**The claim.** Two electron spins, one in each dot of a double dot, interact through an isotropic exchange pulse $J(t)$ with no field difference between the dots. The pulse area is $\varphi=\frac1\hbar\int J\,dt$. Averaged over product inputs, the linear entropy that the pulse creates is

$$e_p(\varphi)=\tfrac16\sin^2\varphi .$$

Its maximum, $1/6$, is reached at root-SWAP and lies below the value $2/9$ of CNOT. One such pulse, with single-spin gates before and after it, therefore never makes a CNOT. The comments below prove each part.

**On "exchange pulse": the convention.** The Hamiltonian is

$$H(t)=J(t)\,\mathbf S_1\!\cdot\!\mathbf S_2+\mathbf b(t)\!\cdot\!(\mathbf S_1+\mathbf S_2),\qquad \mathbf S_k=\tfrac12\boldsymbol\sigma_k .$$

The spin operators are dimensionless, and $J$ and $\mathbf b$ are energies. With this convention $J$ is the triplet energy minus the singlet energy at $\mathbf b=0$. The premise is that this two-spin Hamiltonian holds throughout the pulse.

**On "no field difference": why a common field drops out.** The vector $\mathbf b(t)$ contains the external field and the effective field of the nuclei. The premise is that their sum is the same in both dots. It may vary in time and direction.

Let $v(t)$ be the evolution of one spin in the field $\mathbf b(t)$ alone, and put $V=v\otimes v$. Then $i\hbar\dot V=\mathbf b\cdot(\mathbf S_1+\mathbf S_2)V$. Since $V$ rotates both spins equally, it leaves the scalar product $\mathbf S_1\cdot\mathbf S_2$ unchanged and commutes with it. Let $U_J$ be the evolution under exchange alone. Then

$$i\hbar\frac{d}{dt}(VU_J)=\mathbf b\cdot(\mathbf S_1+\mathbf S_2)\,VU_J+V J\,\mathbf S_1\!\cdot\!\mathbf S_2\,U_J=H\,VU_J .$$

The full evolution is thus $VU_J$: the exchange pulse followed by a single-spin gate on each dot.

**On "area": why the pulse shape drops out.** The operators $J(t)\,\mathbf S_1\cdot\mathbf S_2$ at different times are multiples of one operator, so they commute. No time ordering is needed, and

$$U_J=U(\varphi)=e^{-i\varphi\,\mathbf S_1\cdot\mathbf S_2}.$$

**On "root-SWAP": the pulse in terms of the swap.** Let $F$ exchange the two spin states, $F(a\otimes b)=b\otimes a$. From

$$(\mathbf S_1+\mathbf S_2)^2=\tfrac32+2\,\mathbf S_1\!\cdot\!\mathbf S_2$$

the product $\mathbf S_1\cdot\mathbf S_2$ equals $1/4$ on the triplet and $-3/4$ on the singlet. The swap equals $+1$ and $-1$ on these same spaces. Hence

$$\mathbf S_1\!\cdot\!\mathbf S_2=\tfrac12F-\tfrac14 .$$

Because $F^2=1$, the exponential series separates into even and odd powers:

$$U(\varphi)=e^{i\varphi/4}\left(\cos\tfrac\varphi2-i\sin\tfrac\varphi2\,F\right).$$

At $\varphi=\pi$ this is $F$ up to a phase. Since $U(\pi/2)^2=U(\pi)$, the pulse of area $\pi/2$ is a square root of SWAP up to a phase.

**On "entangling power": what is averaged.** For a normalised output state $\psi$, let $\rho_1$ be the reduced state of spin 1. Its linear entropy is $L=1-\mathrm{Tr}\,\rho_1^2$, with no further normalising factor. The entangling power $e_p(U)$ is the mean of $L$ for $\psi=U(a\otimes b)$, where the Bloch vectors of $a$ and $b$ are drawn independently and uniformly from the unit sphere.

**On "with single-spin gates": why they cannot help.** Replace $U$ by $(A\otimes B)\,U\,(C\otimes D)$, with all four factors unitary.

- The gates $C$ and $D$ turn a product input into another product input. They rotate the two Bloch spheres and so preserve the uniform distribution.
- The gates $A$ and $B$ turn $\rho_1$ into $A\rho_1A^\dagger$, which has the same eigenvalues and the same $L$.

Therefore $e_p$ is unchanged. This also disposes of the factor $V$ from the common field.

**On the linear entropy: a determinant suffices.** Write $\psi=\sum_{ij}M_{ij}\,|i\rangle\otimes|j\rangle$. Then $\rho_1=MM^\dagger$. Its eigenvalues are $\lambda$ and $1-\lambda$, so

$$L=1-\lambda^2-(1-\lambda)^2=2\lambda(1-\lambda)=2\det\rho_1=2\,|\det M|^2 .$$

It follows that $L$ is at most $1/2$, reached at $\lambda=1/2$.

**On the output of the pulse.** Treat $a$ and $b$ as columns and abbreviate $c=\cos\frac\varphi2$, $s=\sin\frac\varphi2$. Apart from the overall phase, the output $c\,a\otimes b-is\,b\otimes a$ has the coefficient matrix

$$M=c\,ab^{T}-is\,ba^{T}=\begin{pmatrix}a&b\end{pmatrix}\begin{pmatrix}c&0\\0&-is\end{pmatrix}\begin{pmatrix}b&a\end{pmatrix}^{T}.$$

Let $G=(a\;\,b)$ be the matrix with columns $a$ and $b$. Interchanging its columns reverses the sign of its determinant, so $\det M=i\,sc\,(\det G)^2$. Furthermore,

$$|\det G|^2=\det(G^\dagger G)=1-|\langle a|b\rangle|^2\equiv q .$$

With $sc=\frac12\sin\varphi$ the linear entropy becomes

$$L=2s^2c^2q^2=\tfrac12\,q^2\sin^2\varphi .$$

Parallel inputs have $q=0$ and stay unentangled. Antiparallel inputs have $q=1$ and give $L=\frac12\sin^2\varphi$.

**On the factor 1/6: average the square.** If $\theta$ is the angle between the two Bloch vectors, then $|\langle a|b\rangle|^2=(1+\cos\theta)/2$ and $q=(1-\cos\theta)/2$. For any fixed $a$, a uniformly distributed $b$ makes $u=\cos\theta$ uniform on $[-1,1]$. Thus

$$\langle q^2\rangle=\frac12\int_{-1}^{1}\left(\frac{1-u}{2}\right)^2du=\frac13 .$$

The square must be taken before averaging, since $\langle q\rangle^2=1/4$ is a different number. The result is

$$e_p(\varphi)=\frac12\sin^2\varphi\cdot\frac13=\frac16\sin^2\varphi .$$

The maximum $1/6$ occurs at $\varphi=\pi/2+n\pi$ with integer $n$. The root-SWAP pulse is the case $n=0$.

**On the value 2/9: the same determinant for CNOT.** Let spin 1 be the control and let $X=\sigma_x$ act on spin 2 when the control is in $|1\rangle$. The input $a\otimes b$ becomes $a_0|0\rangle\otimes b+a_1|1\rangle\otimes Xb$. The rows of $M$ are $a_0b^T$ and $a_1(Xb)^T$, so

$$|\det M|^2=|a_0|^2|a_1|^2\left(1-|\langle b|X|b\rangle|^2\right).$$

The last factor is the identity for $|\det G|^2$ applied to the columns $b$ and $Xb$. Let $m_z$ be the $z$ component of the control's Bloch vector and $n_x$ the $x$ component of the target's. Then $|a_0|^2|a_1|^2=(1-m_z^2)/4$ and $\langle b|X|b\rangle=n_x$, which gives

$$L=\tfrac12(1-m_z^2)(1-n_x^2).$$

The squares of the three components of a unit vector add to 1 and have equal means on the sphere, so each mean is $1/3$. The inputs are independent, and therefore

$$e_p(\mathrm{CNOT})=\frac12\cdot\frac23\cdot\frac23=\frac29 .$$

**On "never".** Suppose that CNOT were equal, up to a phase, to $(A\otimes B)\,U(\varphi)\,(C\otimes D)$. Both sides would have the same entangling power, which requires $\frac16\sin^2\varphi=\frac29$, or $\sin^2\varphi=\frac43$. No real pulse area satisfies this. The conclusion holds for every pulse shape and either sign of $J$, under the stated premises.

Can any choice of pulse area bring a single exchange pulse up to the entangling power of CNOT? The plot shows $e_p(\varphi)$ for areas from 0 to $2\pi$, with the CNOT value $2/9$ as a horizontal line. The curve peaks at root-SWAP and again at $\varphi=3\pi/2$, and even these maxima of $1/6$ stay clearly below the line.

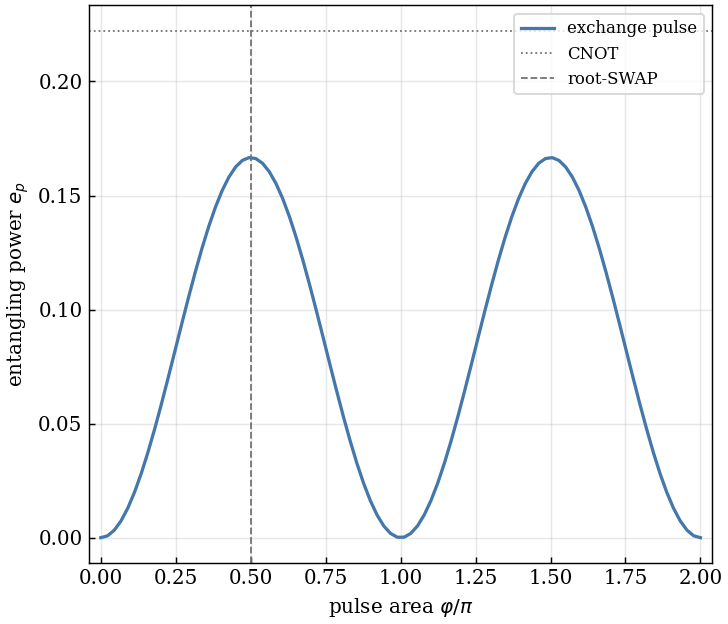

**On a tempting objection: root-SWAP can entangle maximally.** At $\varphi=\pi/2$ an antiparallel input gives $L=1/2$, the largest value possible for two spins. CNOT also reaches $L=1/2$, for $m_z=n_x=0$. The best output therefore does not distinguish the two gates. The average over inputs does.

**On the converse: equal powers prove nothing.** At $\varphi=\pi$ the power is zero, as it is for a product of single-spin gates. Yet $F$ is not such a product. If $F=A\otimes B$, then $Aa\otimes Bb=b\otimes a$ for all $a$ and $b$. With $a$ held fixed, the one vector $Aa$ would have to be proportional to every $b$, which is impossible. Unequal powers exclude equivalence under single-spin gates, but equal powers do not establish it.

**On "one": two pulses suffice.** The proof allows single-spin gates before and after the pulse, not between two parts of it. Put $Z_k=\sigma_{z,k}$ and insert $Z_1$ between two root-SWAP pulses. With $FZ_1=Z_2F$ and $FZ_1F=Z_2$,

$$U(\tfrac\pi2)\,Z_1\,U(\tfrac\pi2)=\tfrac12e^{i\pi/4}\left[Z_1-Z_2-i(Z_1+Z_2)F\right].$$

The operator $Z_1+Z_2$ vanishes on the antiparallel basis states, a space that $F$ maps to itself, and $F=1$ on the parallel ones. Hence $(Z_1+Z_2)F=Z_1+Z_2$, and the product is diagonal. In the order $|00\rangle,|01\rangle,|10\rangle,|11\rangle$, with $Z|0\rangle=|0\rangle$, its entries are $e^{i\pi/4}(-i,\,1,\,-1,\,i)$. This factors as

$$U(\tfrac\pi2)\,Z_1\,U(\tfrac\pi2)=e^{-i\pi/4}\left[\mathrm{diag}(1,-i)\otimes\mathrm{diag}(1,i)\right]\mathrm{CZ},$$

where $\mathrm{CZ}=\mathrm{diag}(1,1,1,-1)$. Removing the two single-spin phase gates leaves CZ up to a phase. A Hadamard gate on spin 2 before and after CZ turns it into CNOT, because the Hadamard gate converts $Z$ into $X$.

**On the clock: a root-SWAP pulse in a GaAs double dot.** Take a model double dot of the GaAs kind, with one conduction electron in each dot and the Hamiltonian above. The exchange rises linearly from zero to an assumed peak $J_0=$ 0.001 meV in $t_r=$ 0.2 ns, stays there for a time $t_f$, and falls linearly to zero in another $t_r$. Each ramp contributes half the area of a flat section of equal length, so

$$\varphi=\frac{J_0(t_f+t_r)}{\hbar},\qquad t_f=\frac{\pi\hbar}{2J_0}-t_r\quad\text{for }\varphi=\frac\pi2 .$$

The flat section must last 0.834 ns, and the whole pulse takes 1.23 ns. Its entangling power is $1/6$, or 0.167, against 0.222 for CNOT.

If the ramps are overlooked and the flat section alone is given the duration $\pi\hbar/(2J_0)=$ 1.03 ns, the area becomes

$$\varphi=\frac\pi2+\frac{J_0t_r}{\hbar},$$

which is 1.87 rad instead of 1.57 rad. The entangling power then falls to 0.152. In this model, the ramp correction restores the root-SWAP maximum, but even the corrected pulse has just three quarters of the entangling power of CNOT.